Electrons on a square lattice are forbidden to share a site; they hop between neighbouring sites ($t=400$ meV), and neighbouring spins are coupled antiferromagnetically ($J=130$ meV). A fraction $x$ of the electrons has been removed from the half-filled lattice. Pairs on the bonds can have opposite signs along $x$ and $y$ (d-wave) or equal signs (extended s). In a mean-field treatment of the nonmagnetic state, pairing sets in on cooling when the right side of

$$1=C\left\langle \gamma^2\,\frac{\tanh(\xi/2k_BT)}{\xi}\right\rangle$$

reaches the left. Here $\xi$ is the electron energy measured from the Fermi level, the average runs over all wavevectors, and $C$ contains the exchange coupling. The pair shape enters through $\gamma=\cos k_x-\cos k_y$ for d-wave and $\gamma=\cos k_x+\cos k_y$ for extended s, with the lattice spacing set to 1.

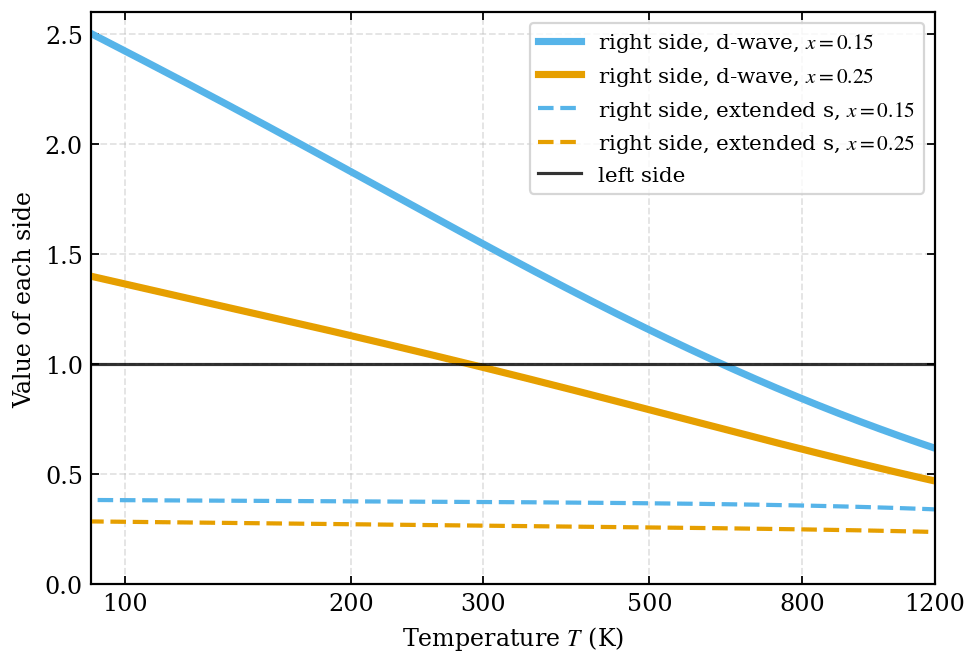

**Exercise**

(a) Which of the four cases begin to pair within the temperature window, and where?

(b) For $x=0.15$, find the ratio of the d-wave value to the extended-s value at 1200 K and at 100 K. Where does the pair shape matter more?

(c) For $x=0.25$, how much does each right side grow between 800 K and 100 K? If a case has not reached the left side by 100 K, estimate its pairing temperature, assuming that each further halving of $T$ adds the same amount.

(d) At $x=0.25$ the Fermi line is the curve $\cos k_x+\cos k_y\approx0.29$. Use your result from (c) to estimate the average of $(\cos k_x-\cos k_y)^2$ on that line.

**Solution**

(a) Only the two solid curves meet the black line: light blue slightly above 600 K, orange slightly below 300 K. Going from $x=0.15$ to $x=0.25$ thus lowers the pairing temperature by about a factor of two. These are temperatures at which pairs form in mean-field theory. Superconductivity also needs the pairs to keep a common phase, so they are not superconducting transition temperatures.

(b) At the right edge the ratio is $0.62/0.34\approx1.8$. At 100 K it is $2.42/0.38\approx6.4$. The two shapes start with strengths of the same order, and cooling separates them. The pair shape matters most at low temperature.

(c) From 800 K to 100 K is three halvings.

- d-wave: from 0.61 to 1.36, a gain of 0.75, or 0.25 per halving.
- extended s: from 0.25 to about 0.285, a gain of 0.035, or about 0.012 per halving.

The extended-s curve still lacks $1-0.285=0.715$, which requires $0.715/0.012\approx60$ halvings:

$$T\approx\frac{100\ \text{K}}{2^{60}}\approx10^{-16}\ \text{K}.$$

The small gain is hard to read. Values between 0.03 and 0.04 move the answer between roughly $10^{-20}$ and $10^{-14}$ K. The conclusion survives this enormous uncertainty: extended-s pairing is negligible at any attainable temperature in this model. Yet its right side is already more than a quarter of what is needed. A modest shortfall in strength becomes a gigantic factor in temperature when the gain is only logarithmic.

(d) Far from the Fermi level, where $|\xi|\gg k_BT$, the tanh has already saturated at $\pm1$, and cooling changes almost nothing. The gain therefore comes mainly from states near the Fermi line, each weighted by $\gamma^2$. At the same doping both shapes share the same $C$ and nearly the same band, so the ratio of gains is approximately the ratio of the average $\gamma^2$ on that line:

$$\frac{\langle(\cos k_x-\cos k_y)^2\rangle_{\rm line}}{0.29^2}\approx\frac{0.75}{0.035}\approx21 .$$

Since $0.29^2\approx0.084$, the d-wave average is about $21\times0.084\approx1.8$.

This is a sensible size. On the line, the d-wave weight runs from zero on the diagonal $k_x=k_y$ to $(1+0.71)^2\approx2.9$ where $\cos k_y=1$ and $\cos k_x=-0.71$. The extended-s weight is stuck at 0.084 everywhere on it. Most of the height of the dashed curve must therefore come from states away from the Fermi line, which explains why it is appreciable but almost flat.